# The local field in fcc and bcc lattices of identical dipoles

## The problem

A model insulating film of thickness $t=$ 60 nm lies between two parallel metal plates held at a voltage $U=$ 1.5 V. The film is wide compared with its thickness, and the macroscopic field $\mathbf E$ in it is uniform and points along $z$, normal to the plates.

The film consists of identical, non-polar, polarisable units on a cubic lattice. Two versions are compared:

- **Film F:** face-centred cubic (fcc), with 4 units per cubic cell.
- **Film B:** body-centred cubic (bcc), with 2 units per cubic cell.

Both have an assumed cubic cell edge $a=$ 0.5 nm and an assumed polarisability volume $\alpha'=$ 0.003 nm³ per unit. The cube edges are parallel to $x$, $y$ and $z$.

For a site deep inside each film, find

1. the local field $E_\text{loc}$ that polarises the unit there,
2. the induced dipole moment $p$, the polarisation $P$ and the relative permittivity $\varepsilon_r$,
3. the cell edge that a bcc film would need in order to have the same local field as film F.

**Conventions.** SI units are used. A dipole moment points from negative to positive charge, and $P$ is the dipole moment per volume. The polarisability $\alpha=4\pi\varepsilon_0\alpha'$ is defined by $p=\alpha E_\text{loc}$, where $E_\text{loc}$ is the field at the site due to everything except the unit itself. Each unit is treated as a point dipole, and all units carry the same moment $\mathbf p$ along $z$.

## Step 1: Divide the sources

Draw a virtual sphere of radius $R$ around the chosen site. Let $R$ be much larger than $a$, and let the sphere lie wholly inside the film. Nothing is cut out; the sphere merely sorts the dipoles into near and far ones.

Because $R\gg a$, replace the far dipoles by a continuum with uniform polarisation $\mathbf P$. Its bound volume charge density $-\nabla\cdot\mathbf P$ is zero, so its field comes from bound charge on its surfaces.

> **Predict:** On which surfaces does this charge sit, and which part of it is already contained in $\mathbf E$?

There are two kinds of surface: the film faces at the plates, and the wall of the virtual cavity. The charge on the plates and the bound charge on the film faces together produce the macroscopic field $\mathbf E$. The cavity wall and the near dipoles remain to be added:

$$\mathbf E_\text{loc}=\mathbf E+\mathbf E_\text{wall}+\mathbf E_\text{near}.$$

## Step 2: The charge on the cavity wall

Bound surface charge has the density $\sigma=\mathbf P\cdot\mathbf n$, with $\mathbf n$ pointing out of the dielectric. At the cavity wall that direction is towards the centre. With $\theta$ measured from $+z$,

$$\sigma=-P\cos\theta .$$

> **Predict:** Does this charge strengthen or weaken the field at the centre?

The upper half of the wall is negative and the lower half positive, so the field at the centre points upwards, along $\mathbf P$. It strengthens the field.

For the size, take a wall element $dA=R^2\sin\theta\,d\theta\,d\varphi$. The direction from this element to the centre has the $z$ component $-\cos\theta$, so

$$dE_z=\frac{\sigma\,dA}{4\pi\varepsilon_0R^2}(-\cos\theta)=\frac{P\cos^2\theta\,\sin\theta\,d\theta\,d\varphi}{4\pi\varepsilon_0}.$$

The radius has cancelled. The integral over $\varphi$ gives $2\pi$ and that over $\theta$ gives $2/3$:

$$E_\text{wall}=\frac{P}{4\pi\varepsilon_0}\cdot2\pi\cdot\frac23=\frac{P}{3\varepsilon_0}.$$

The components normal to $z$ vanish in the integral over $\varphi$.

## Step 3: The dipoles inside the sphere

A dipole $p$ along $z$ has the potential $pz/(4\pi\varepsilon_0r^3)$ at displacement $(x,y,z)$ from it. The derivative $-\partial/\partial z$ gives

$$E_z=\frac{p}{4\pi\varepsilon_0}\,\frac{3z^2-r^2}{r^5},\qquad E_x=\frac{p}{4\pi\varepsilon_0}\,\frac{3xz}{r^5},$$

with $E_y$ obtained by replacing $x$ with $y$ in $E_x$. These expressions do not change when the displacement is reversed. We may therefore let $(x,y,z)$ be the position of a neighbour as seen from the chosen site, and sum over the neighbours.

Begin with the nearest ones. The bracket $(3z^2-r^2)/r^2=3\cos^2\theta-1$ tells how each contributes.

> **Predict:** In fcc, four nearest neighbours lie in the plane $z=0$ and eight lie outside it. What are the two values of the bracket, and what is their sum over the shell?

The nearest neighbours in fcc have positions such as $(a/2)(1,1,0)$ and $(a/2)(1,0,1)$, with $r^2=a^2/2$. For the four in the plane the bracket is $-1$. For the other eight $z^2=r^2/2$, and the bracket is $+1/2$. The sum is

$$4(-1)+8\left(+\tfrac12\right)=0.$$

In bcc the eight nearest neighbours sit at $(a/2)(\pm1,\pm1,\pm1)$. Each has $z^2=r^2/3$, so each bracket is zero by itself.

## Step 4: All shells at once

> **Predict:** Which symmetry operation would prove the cancellation for every shell, without listing positions?

Exchange the axes cyclically: $x\to y\to z\to x$. Measured in units of $a/2$, the fcc sites are the integer triples with an even sum, and the bcc sites are the triples whose members are all even or all odd. Both rules survive the exchange, and so does the distance $r$. The set of neighbours inside the sphere is thus mapped onto itself, and

$$\sum\frac{x^2}{r^5}=\sum\frac{y^2}{r^5}=\sum\frac{z^2}{r^5}.$$

The three sums add up to $\sum r^2/r^5=\sum1/r^3$, so each equals one third of it. Therefore

$$\sum\frac{3z^2-r^2}{r^5}=3\cdot\frac13\sum\frac1{r^3}-\sum\frac1{r^3}=0.$$

Both site rules also survive the change of sign $z\to-z$, which pairs each term $3xz/r^5$ with its negative. The transverse sums vanish too, and $\mathbf E_\text{near}=0$.

Here are the sums for a small sphere of radius $2a$, with sites on its surface included:

| Lattice | Neighbours | $\sum z^2/r^5$ (nm⁻³) | $\sum 1/r^3$ (nm⁻³) |
|---|---|---|---|
| fcc | 140 | 194.51 | 583.52 |
| bcc | 64 | 80.298 | 240.89 |

In each row, three times the first sum equals the second. The separate sums are not zero; their combination is.

> **Predict:** Would a disordered arrangement of the same parallel dipoles also work?

It does on average, if the probability of finding a neighbour depends on its distance and not on its direction. The mean of $\cos^2\theta$ over all directions is $1/3$, so the mean of $3\cos^2\theta-1$ is zero at each distance.

## Step 5: Close the loop

With $\mathbf E_\text{near}=0$, the Lorentz local field is

$$\boxed{E_\text{loc}=E+\frac{P}{3\varepsilon_0}}$$

But $P$ itself depends on $E_\text{loc}$. With $n$ units per volume, $P=np=n\alpha E_\text{loc}$.

> **Predict:** Insert this into the boxed result and solve for $E_\text{loc}$. Which pure number controls the answer?

Define

$$\xi=\frac{n\alpha}{3\varepsilon_0}=\frac{4\pi}{3}n\alpha'.$$

Then $E_\text{loc}=E+\xi E_\text{loc}$, and for $\xi<1$

$$E_\text{loc}=\frac{E}{1-\xi}.$$

From $\varepsilon_0\varepsilon_rE=\varepsilon_0E+P$ and $P=3\varepsilon_0\xi E_\text{loc}$ it follows that

$$\varepsilon_r=1+\frac{P}{\varepsilon_0E}=1+\frac{3\xi}{1-\xi}.$$

The lattice type enters these formulas through the density $n$.

## Step 6: Put in the numbers

The macroscopic field is the same in both films:

$E=U/t=$ (1.5 V)/(60 nm) $=$ 2.50 × 10⁷ V/m.

The polarisability is

$\alpha=4\pi\varepsilon_0\alpha'=$ 3.34 × 10⁻⁴⁰ C m²/V.

The densities follow from the cell contents:

- fcc: $n=4/a^3=$ 32.0 nm⁻³
- bcc: $n=2/a^3=$ 16.0 nm⁻³

Multiplied by $4\pi\alpha'/3$, with $\alpha'$ in nm³, these give the pure numbers $\xi=$ 0.402 for fcc and $\xi=$ 0.201 for bcc. Both are below 1, as the solution requires.

> **Predict:** Film F has twice the density of film B. Is its extra field $P/(3\varepsilon_0)$ twice as large, less than twice, or more than twice as large?

The extra field is $E\,\xi/(1-\xi)$. Doubling $\xi$ doubles the numerator and also reduces the denominator, so the extra field more than doubles. The results are:

| Quantity | Film F (fcc) | Film B (bcc) |
|---|---|---|
| $E_\text{loc}=E/(1-\xi)$ | 4.18 × 10⁷ V/m | 3.13 × 10⁷ V/m |
| $p=\alpha E_\text{loc}$ | 1.40 × 10⁻³² C m | 1.04 × 10⁻³² C m |
| $P=np$ | 4.47 × 10⁻⁴ C/m² | 1.67 × 10⁻⁴ C/m² |
| $P/(3\varepsilon_0)$ | 1.68 × 10⁷ V/m | 6.29 × 10⁶ V/m |
| $\varepsilon_r$ | 3.02 | 1.75 |

**Check the sum.** For film F, $E+P/(3\varepsilon_0)$ is 2.50 × 10⁷ V/m + 1.68 × 10⁷ V/m = 4.18 × 10⁷ V/m, which agrees with the first row.

The density $n$ is varied in the plot of the extra field $P/(3\varepsilon_0)$, with $E=$ 2.50 × 10⁷ V/m and $\alpha'=$ 0.003 nm³ held fixed; a straight line through the origin and the value for film B shows simple proportionality for comparison. At the density of film F, twice that of film B, the line reaches only 1.26 × 10⁷ V/m, while the extra field is 1.68 × 10⁷ V/m.

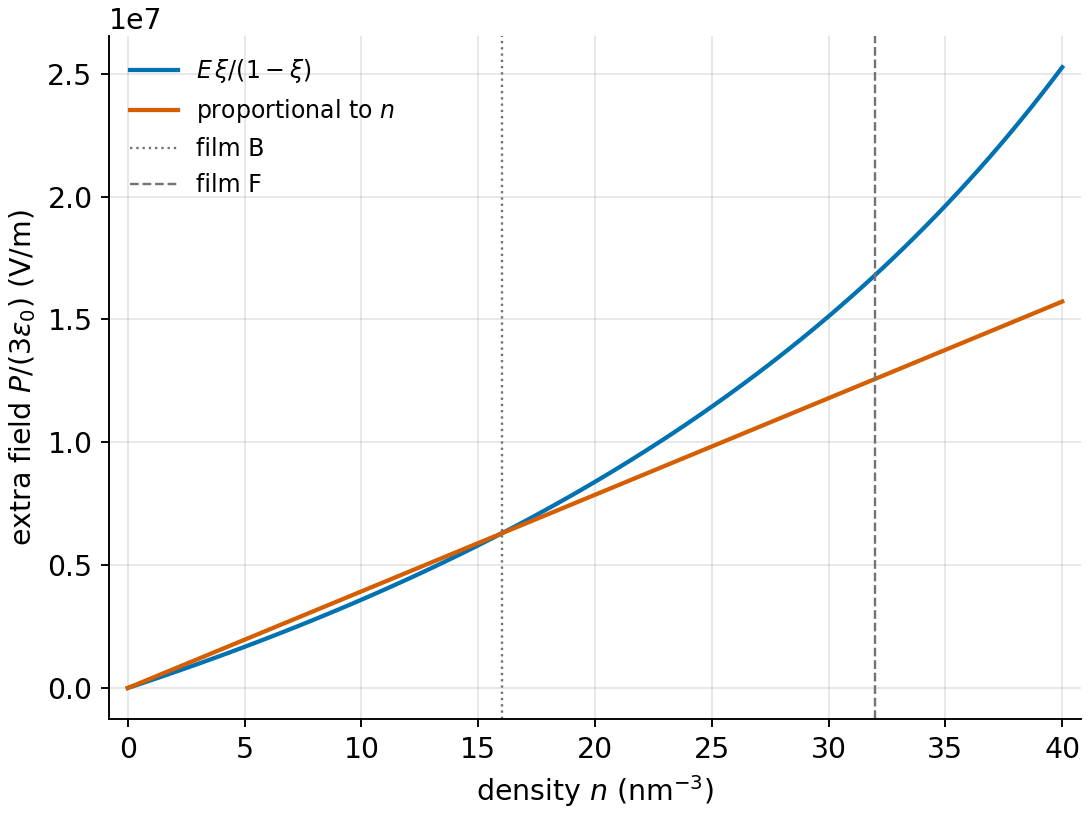

**Check the cancellation in volts per metre.** The nearest neighbours in film F are at $r=a/\sqrt2=$ 0.354 nm. The four in the plane $z=0$ together produce

$-4p/(4\pi\varepsilon_0r^3)=$ −1.14 × 10⁷ V/m,

and the eight others together produce

$+8\cdot\tfrac12\,p/(4\pi\varepsilon_0r^3)=$ 1.14 × 10⁷ V/m.

Two sizeable fields cancel, as Step 3 predicted.

## Step 7: Match the two lattices

> **Predict:** Must a bcc film have the same cell edge as film F to reach the same local field?

No. At equal $E$ and $\alpha$, equal local fields require equal $\xi$, and hence equal density. For a bcc cell edge $a_\text{b}$,

$$\frac{2}{a_\text{b}^3}=\frac{4}{a^3}\quad\Rightarrow\quad a_\text{b}=\frac{a}{2^{1/3}}.$$

This gives $a_\text{b}=$ 0.397 nm.

## Answers

1. The local field is 4.18 × 10⁷ V/m in film F and 3.13 × 10⁷ V/m in film B.
2. The moments and polarisations are those in the table of Step 6; the relative permittivities are 3.02 for film F and 1.75 for film B.
3. A bcc film with a cell edge of 0.397 nm has the local field of film F.

These values belong to the model films with the assumed $a$ and $\alpha'$. They rest on identical parallel point dipoles, cubic surroundings of each site, and a continuum beyond a sphere with $R\gg a$.